# Weak-value amplification and the photons that are not counted

Post-selection can multiply the displacement of a light beam by a large weak value. It is wrong to conclude that it multiplies the Fisher information about that displacement in a measurement limited by shot noise. The attempt below reaches this wrong conclusion by comparing two schemes per detected photon, when the quantity held fixed is the number of input photons.

## The model and a reference measurement

A paraxial beam passes through a deflector that tilts two orthogonal polarisations, $|+\rangle$ and $|-\rangle$, by the angles $+\theta$ and $-\theta$. The deflector lies in the front focal plane of a lens of focal length $\ell$ and the detector in the back focal plane, so the tilts become displacements $\pm g$ with $g=\ell\theta$. The parameter to be estimated is $g$. The polarisation is the measured system, and the transverse coordinate $x$ in the detector plane is the pointer. They are coupled by

$$
U(g)=e^{-igA\hat k},\qquad \hat k=-i\,\partial_x,\qquad A=|+\rangle\langle+|-|-\rangle\langle-| . \tag{1}
$$

The undeflected pointer is a Gaussian whose intensity has the root-mean-square width $\sigma$:

$$
\chi(x)=(2\pi\sigma^2)^{-1/4}e^{-x^2/4\sigma^2},\qquad \langle\hat k\rangle=0,\qquad \langle\hat k^2\rangle=\int\chi'^2\,dx=\frac{1}{4\sigma^2}. \tag{2}
$$

In one reading, the number of photons sent into the deflector is Poisson distributed with mean $N$. The photons are independent and identically prepared, and the optics is lossless. The detector is a Si quadrant photodiode centred on $x=0$, with its quadrants summed in pairs to give a right count $n_R$ and a left count $n_L$. In the model each half covers a half-plane, each arriving photon yields one electron with probability $\eta$, and counting statistics is the sole noise.

For outcomes $r$ with probabilities $P(r|g)$, the Fisher information is $F=\sum_r(\partial_gP)^2/P$. By the Cramér–Rao inequality, a locally unbiased estimator of $g$ has a variance of at least $1/F$. The counts $n_R$ and $n_L$ are independent Poisson variables with means $\mu_R$ and $\mu_L$, for which

$$
F=\frac{(\partial_g\mu_R)^2}{\mu_R}+\frac{(\partial_g\mu_L)^2}{\mu_L}. \tag{3}
$$

Write $M=\mu_R+\mu_L$ for the mean total count and $S=\mu_R-\mu_L$ for the mean difference. Fisher informations are evaluated at $g=0$ unless stated otherwise. In each scheme below, $S(0)=0$ and $M'(0)=0$, so that

$$
F=\frac{S'(0)^2}{M(0)},\qquad \delta g\equiv F^{-1/2}. \tag{4}
$$

The variance of $n_R-n_L$ is $M$. The estimator $(n_R-n_L)/S'(0)$ therefore has the variance $M(0)/S'(0)^2$ at $g=0$, and it attains the resolution $\delta g$.

The **reference measurement** sends in the polarisation $|+\rangle$ and uses no analyser. The whole beam moves by $g$, and integration of $\chi(x-g)^2$ over the two half-planes gives $M=\eta N$ and $S=\eta N\,\mathrm{erf}(g/\sqrt2\,\sigma)$. Equation (4) becomes

$$
F_0=\eta N j_0,\qquad j_0=\frac{2}{\pi\sigma^2},\qquad \delta g_0=\sigma\sqrt{\frac{\pi}{2\eta N}}, \tag{5}
$$

where $j_0$ is the information per detected photon.

For numbers, take an input power $P_{\rm in}$ of 1 mW at a wavelength of 780 nm, a reading time $\tau$ of 500 ns, a width $\sigma$ of 0.25 mm and a focal length of 1 m. The photon energy $h\nu$ is 1.59 eV. It exceeds the compiled band gap of Si, 1.12 eV at 300 K (Wing 2021), so a photon can create an electron–hole pair. The efficiency $\eta$ is given the assumed value 0.8, and the resolutions that follow are those of this model detector. A reading uses $N=P_{\rm in}\tau/h\nu$ = 1.96 × 10⁹ input photons, and $\delta g_0$ is 7.91 nm. The displacement to be detected is 10 nm, which corresponds to a tilt of 1.00 × 10⁻⁸ rad.

## The wrong attempt

**The argument of this section is wrong, and so is its result.** One of its four steps contains the error.

Prepare the polarisation $|\psi\rangle$ and place an analyser that transmits $|\phi\rangle$ in front of the photodiode, with

$$
|\psi\rangle=\frac{|+\rangle+|-\rangle}{\sqrt2},\qquad
|\psi_\perp\rangle=A|\psi\rangle=\frac{|+\rangle-|-\rangle}{\sqrt2},\qquad
|\phi\rangle=\sin\epsilon\,|\psi\rangle+\cos\epsilon\,|\psi_\perp\rangle . \tag{6}
$$

The angle $\epsilon$, with $0<\epsilon<\pi/4$, measures how far the analyser is turned from the crossed position. Then $\langle\phi|\psi\rangle=\sin\epsilon$ and $\langle\phi|A|\psi\rangle=\cos\epsilon$, and the weak value is

$$
A_w=\frac{\langle\phi|A|\psi\rangle}{\langle\phi|\psi\rangle}=\cot\epsilon .
$$

*Step 1.* To first order in $g$, the pointer amplitude behind the analyser is

$$
\langle\phi|U(g)|\psi\rangle\,\chi(x)\simeq\langle\phi|\psi\rangle\,\bigl[\chi(x)-gA_w\chi'(x)\bigr]\simeq\langle\phi|\psi\rangle\,\chi(x-gA_w). \tag{W1}
$$

*Step 2.* After normalisation, the spot is a Gaussian of unchanged width displaced by $g\cot\epsilon$. The right–left asymmetry responds to $g$ more strongly than in the reference by the factor $\cot\epsilon$, so the information per detected photon is

$$
j=j_0\cot^2\epsilon . \tag{W2}
$$

*Step 3.* Information from independent photons adds, and a reading contains $\eta N$ detected photons, as in Eq. (5). Hence

$$
F_{\rm wrong}=\eta N j=\frac{2\eta N}{\pi\sigma^2}\cot^2\epsilon . \tag{W3}
$$

*Step 4.* Comparison with the reference gives the wrong result

$$
\frac{F_{\rm wrong}}{F_0}=A_w^2=\cot^2\epsilon,\qquad \delta g_{\rm wrong}=\delta g_0\tan\epsilon . \tag{W4}
$$

For $\epsilon$ = 0.02 rad the weak value is 50.0, and the spot moves by 500 nm. The attempt claims that the resolution improves from 7.91 nm to 0.158 nm with the same laser and the same reading time.

## The symptom

According to (W4), the information grows without bound as $\epsilon\to0$. Yet the analyser acts after the deflector, and its action does not depend on $g$. The analyser, the detection loss and the photodiode together form one measurement on the state

$$
|\Psi_g\rangle=U(g)\,|\psi\rangle|\chi\rangle ,
$$

and this state does not contain $\epsilon$.

The Braunstein–Caves theorem limits the Fisher information of every $g$-independent measurement on a smooth family of normalised pure states to the quantum Fisher information

$$
j_Q=4\left(\langle\partial_g\Psi_g|\partial_g\Psi_g\rangle-|\langle\Psi_g|\partial_g\Psi_g\rangle|^2\right). \tag{7}
$$

For the coupling (1), this is four times the variance of the generator $A\hat k$. The input is a product state, so Eq. (2) gives $\langle A\hat k\rangle=0$ and $\langle A^2\hat k^2\rangle=\langle A^2\rangle/4\sigma^2$, with $\langle A^2\rangle=\langle\psi|A^2|\psi\rangle$. The distribution of the photon number does not depend on $g$, and independent photons contribute additively. At every $g$, therefore,

$$
j_Q=\frac{\langle A^2\rangle}{\sigma^2},\qquad F\le F_Q=\frac{N\langle A^2\rangle}{\sigma^2}. \tag{8}
$$

Here $A^2=1$, so the bound is $N/\sigma^2$ for every input polarisation, and it applies alike to the reference and to the post-selected scheme. The reference respects it, since $F_0/F_Q=2\eta/\pi<1$. The attempt gives

$$
\frac{F_{\rm wrong}}{F_Q}=\frac{2\eta}{\pi}\cot^2\epsilon ,
$$

which exceeds 1 whenever $\tan\epsilon<\sqrt{2\eta/\pi}$. In the example the ratio is 1270. The claimed resolution of 0.158 nm lies below the quantum limit $\sigma/\sqrt N$ = 5.64 nm. **The attempt extracts more information than the light contains.**

The photocurrents reveal the same fault. With $\eta N$ detected photons and a spot displaced by $g\cot\epsilon$, the attempt predicts, to first order in $g$, the difference current

$$
I_{\rm diff}^{\rm wrong}=\frac{e\eta N}{\tau}\sqrt{\frac2\pi}\,\frac{g\cot\epsilon}{\sigma},
$$

where $e$ is the elementary charge. This amounts to 803 nA. By Malus's law the analyser transmits the fraction $\sin^2\epsilon$ of the undeflected beam, so the four quadrants together deliver $e\eta N\sin^2\epsilon/\tau$ = 201 nA. The difference of two non-negative currents cannot exceed their sum.

## The faulty line

The faulty line is **(W3)**. Equation (W1) is a correct expansion, and (W2) is a correct statement about a photon that has passed the analyser and been detected. The normalisation in Step 2, however, removed the factor $\langle\phi|\psi\rangle$, whose squared modulus is the probability of passing:

$$
p_f=|\langle\phi|\psi\rangle|^2=\sin^2\epsilon\qquad(g=0).
$$

Step 3 did not restore it. A reading contains $\eta Np_f$ detected photons, which is 6.28 × 10⁵ in the example, and (W3) credited it with 1.57 × 10⁹. The ratio $j/j_0$ compares one detected photon with another, but the two cost different numbers of input photons: on average $1/\eta$ in the reference and $1/(\eta p_f)$ behind the analyser.

The overlap that makes $A_w$ large by standing in its denominator is the same overlap that makes $p_f$ small. It cancels from the product $p_f|A_w|^2$.

## The mended derivation

### Any observable and any post-selection

Let $A$ be any Hermitian operator on a finite-dimensional system, and let $|\psi\rangle$ and $|\phi\rangle$ be normalised states with $0<|\langle\phi|\psi\rangle|<1$. The coupling has the form (1) and the pointer is given by (2). Each input photon is either rejected, with probability $1-p_f(g)$, or accepted with a pointer result $r$, with probability $p_f(g)P(r|g)$. Rejected photons are not measured further.

Insert these probabilities into the definition of the Fisher information. The cross term vanishes because $\sum_r\partial_gP(r|g)=0$, and the information **per input photon** is

$$
j_{\rm in}=\frac{(\partial_gp_f)^2}{p_f(1-p_f)}+p_f\,j_{\rm acc}, \tag{9}
$$

where $j_{\rm acc}$ is the Fisher information of the conditional distribution $P(r|g)$. The first term is the information in the acceptance rate. The second carries the weight that (W3) omitted.

The unnormalised pointer state of an accepted photon is

$$
\langle\phi|U(g)|\psi\rangle|\chi\rangle=\langle\phi|\psi\rangle\left(1-igA_w\hat k\right)|\chi\rangle+O(g^2),
$$

where $A_w$ may be complex. Its squared norm is

$$
p_f(g)=|\langle\phi|\psi\rangle|^2\left(1+2g\,\mathrm{Im}A_w\,\langle\hat k\rangle\right)+O(g^2).
$$

Since $\langle\hat k\rangle=0$, the first term of Eq. (9) vanishes at $g=0$. Apart from a constant phase, the normalised pointer state has the derivative $-iA_w\hat k|\chi\rangle$ there, which is orthogonal to $|\chi\rangle$. Equation (7), applied to this state, gives

$$
j_{\rm acc}\le4|A_w|^2\langle\hat k^2\rangle=\frac{|A_w|^2}{\sigma^2}.
$$

Multiplication by $p_f$ cancels the overlap. The Cauchy–Schwarz inequality for the vectors $|\phi\rangle$ and $A|\psi\rangle$ then yields

$$
\boxed{\;j_{\rm in}\le\frac{p_f|A_w|^2}{\sigma^2}=\frac{|\langle\phi|A|\psi\rangle|^2}{\sigma^2}\le\frac{\langle A^2\rangle}{\sigma^2}\;} \tag{10}
$$

The middle expression is the quantum Fisher information of the accepted photons, counted per input photon at $g=0$. The last is the quantum Fisher information (8) without post-selection. Post-selection thus gives no gain in quantum Fisher information at a fixed number of input photons.

For $A|\psi\rangle\ne0$, the last inequality is an equality if and only if $|\phi\rangle\propto A|\psi\rangle$. When $\langle A\rangle\ne0$, this choice has

$$
A_w=\frac{\langle A^2\rangle}{\langle A\rangle},\qquad p_f=\frac{\langle A\rangle^2}{\langle A^2\rangle}.
$$

If $\langle A\rangle^2\ll\langle A^2\rangle$, the whole of the information is concentrated in a small fraction of the photons. For an orthonormal basis $\{|\phi_m\rangle\}$ of analyser outputs, completeness gives

$$
\sum_m|\langle\phi_m|A|\psi\rangle|^2=\langle A^2\rangle . \tag{11}
$$

The choice of basis divides a fixed total among the outputs.

The readout decides how much of the share in Eq. (10) is collected. To first order the accepted intensity is proportional to $\chi^2-2g\,\mathrm{Re}A_w\,\chi\chi'$, which describes a displacement by $g\,\mathrm{Re}A_w$. The quadrant photodiode, with $\eta Np_f$ detected photons, therefore obtains

$$
F_{\rm ps}=\eta Np_f\,j_0\,(\mathrm{Re}A_w)^2 . \tag{12}
$$

This equation replaces (W3).

### The deflection measurement at finite displacement

For the states (6), the counts can be found without expanding in $g$. Define the even and odd functions

$$
\chi_e=\tfrac12\left[\chi(x-g)+\chi(x+g)\right],\qquad \chi_o=\tfrac12\left[\chi(x-g)-\chi(x+g)\right].
$$

The state behind the deflector is $|\psi\rangle\chi_e+|\psi_\perp\rangle\chi_o$, and the amplitude behind the analyser is $\chi_e\sin\epsilon+\chi_o\cos\epsilon$. The two displaced Gaussians have the overlap $G=e^{-g^2/2\sigma^2}$, so

$$
\int\chi_e^2\,dx=\frac{1+G}{2},\qquad \int\chi_o^2\,dx=\frac{1-G}{2},\qquad \int\mathrm{sgn}(x)\,\chi_e\chi_o\,dx=\frac12\,\mathrm{erf}\frac{g}{\sqrt2\,\sigma}.
$$

By parity, the two squared terms of the intensity make up the total count and the cross term makes up the difference:

$$
M=\frac{\eta N}{2}\left(1-G\cos2\epsilon\right),\qquad S=\frac{\eta N}{2}\sin2\epsilon\;\mathrm{erf}\frac{g}{\sqrt2\,\sigma}. \tag{13}
$$

Thus $M(0)=\eta N\sin^2\epsilon$ and $S'(0)=\eta N\sqrt{2/\pi}\,\sin\epsilon\cos\epsilon/\sigma$. Equation (4) gives the mended form of (W4), in agreement with Eq. (12):

$$
\boxed{\;\frac{F_{\rm ps}}{F_0}=\cos^2\epsilon,\qquad \delta g_{\rm ps}=\frac{\delta g_0}{\cos\epsilon}\;} \tag{14}
$$

Although the spot moves farther, the difference signal is smaller than in the reference by the factor $\sin\epsilon\cos\epsilon$. The shot noise $\sqrt M$ is smaller by the factor $\sin\epsilon$, and the quotient of the two factors is $\cos\epsilon$.

The rejected polarisation follows from $|\phi\rangle$ by the replacement $\epsilon\to\epsilon+\pi/2$. A second photodiode on that output would collect $F_0\sin^2\epsilon$. The two outputs together return $F_0$, as the sum rule (11) requires for real weak values.

A finite displacement gives no gain in the signal-to-noise ratio $S/\sqrt M$. By Eq. (13), this ratio, divided by that of the reference at the same $g\ne0$, is

$$
\rho=\frac{\sin2\epsilon}{\sqrt{2\left(1-G\cos2\epsilon\right)}}\le\cos\epsilon . \tag{15}
$$

The inequality holds because $G\le1$ and $\cos2\epsilon>0$. At fixed $g\ne0$, $\rho$ tends to zero as $\epsilon\to0$. The approach of $\rho$ to 1 at small $\epsilon$ therefore presupposes that the limit $g\to0$, in which $\rho=\cos\epsilon$, is taken first. Expansion of $M$ shows the relevant parameter:

$$
p_f(g)=\sin^2\epsilon\left[1+\frac{g^2}{4\sigma^2}\left(\cot^2\epsilon-1\right)+O(g^4)\right].
$$

In the example $g\cot\epsilon/\sigma$ is 0.00200, and the relative correction to $p_f$ is 9.99 × 10⁻⁷. The expansion in (W1) is not the source of the discrepancy.

## The size of the error

Dividing (W4) by Eq. (14) gives

$$
\frac{F_{\rm wrong}}{F_{\rm ps}}=\frac1{p_f}=\frac1{\sin^2\epsilon},\qquad \frac{\delta g_{\rm ps}}{\delta g_{\rm wrong}}=\frac1{\sin\epsilon}. \tag{16}
$$

These factors are independent of the power, the beam width and the efficiency. At $\epsilon$ = 0.02 rad the attempt overstates the information by a factor of 2500 and the resolving power by a factor of 50.0.

| Quantity | Reference | Wrong attempt | Mended result |
|---|---|---|---|
| Spot displacement (nm) | 10 | 500 | 500 |
| Information per detected photon, times $\sigma^2$ | 0.637 | 1590 | 1590 |
| Detected photons per reading | 1.57 × 10⁹ | 1.57 × 10⁹ | 6.28 × 10⁵ |
| Information per input photon, times $\sigma^2$ | 0.5093 | 1273 | 0.5091 |
| Resolution $\delta g$ (nm) | 7.906 | 0.1581 | 7.908 |
| Signal-to-noise ratio $g/\delta g$ | 1.26 | 63.2 | 1.26 |

The wrong and mended columns agree until the photons are counted. By Eq. (8), no entry in the fourth row may exceed 1. The post-selected scheme detects the fraction 4.00 × 10⁻⁴ of the photons detected in the reference and keeps the fraction 0.9996 of its information.

The wrong result crosses the quantum bound at $\epsilon$ = 0.62 rad and grows without limit as the analyser approaches the crossed position, while the mended result only rises towards the reference value $2\eta/\pi$ = 0.509. The curves show the information per input photon, times $\sigma^2$, against $\epsilon$ at $g=0$ and $\eta$ = 0.8. On the logarithmic scale, the gap between the wrong and mended curves is the factor $1/p_f=1/\sin^2\epsilon$ by which (W3) overcounts the detected photons.

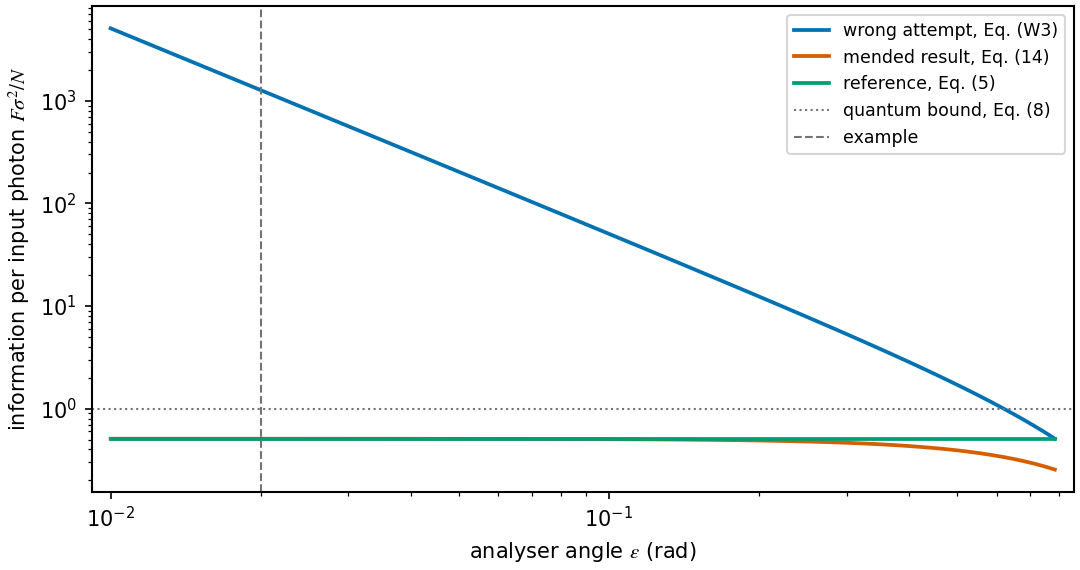

To reach the resolution claimed in (W4), the post-selected scheme needs $N/p_f$ input photons. That means a power of 2.50 W at the same reading time, or a reading time of 1.25 ms at the same power. Given those photons, the reference reaches $\delta g_0\sin\epsilon$, which is smaller than the claimed $\delta g_0\tan\epsilon$ by the factor $\cos\epsilon$.

## Premises under which post-selection gains

Equation (14) rests on a fixed number of input photons and on shot noise as the sole noise. Two changes of these premises that give a gain can be worked out within the model.

**A limit on the detected power.** Suppose that the photodiode accepts a mean count of at most $M_{\max}$ per reading, while the input power is free. The reference then reaches $M_{\max}j_0$, and the post-selected scheme reaches $M_{\max}j_0\cot^2\epsilon$. The comparison per detected photon answers this different question, and the gain is paid for with $1/p_f$ times as many input photons.

**Technical noise at the detector.** Return to fixed $N$, and let the photodiode be offset by a random distance $\xi$ that is constant during a reading and independent of the light. Let $\xi$ have zero mean and root-mean-square value $s\ll\sigma$. Relative to the centre of the diode, the spot lies at $g-\xi$ in the reference and at $g\cot\epsilon-\xi$ behind the analyser. To first order, the estimate of $g$ acquires the error $-\xi$ in the first case and $-\xi\tan\epsilon$ in the second. The total count does not depend on $\xi$, so the shot noise is unchanged and the total variances are

$$
\Delta_0^2=\delta g_0^2+s^2,\qquad \Delta_{\rm ps}^2=\frac{\delta g_0^2}{\cos^2\epsilon}+s^2\tan^2\epsilon . \tag{17}
$$

Their difference is $\Delta_0^2-\Delta_{\rm ps}^2=s^2(1-\tan^2\epsilon)-\delta g_0^2\tan^2\epsilon$. Post-selection gives the smaller variance if and only if

$$
s>\delta g_0\,\frac{\sin\epsilon}{\sqrt{\cos2\epsilon}},
$$

a threshold of 0.158 nm in the example. For an assumed offset noise $s$ of 50 nm, the model gives $\Delta_0$ = 50.6 nm and $\Delta_{\rm ps}$ = 7.97 nm, an improvement by a factor of 6.35. This improvement comes from suppressing the offset term. For every $s$, Eq. (17) keeps $\Delta_{\rm ps}$ above $\delta g_0$, the shot-noise resolution of 7.91 nm that the same input photons provide without post-selection.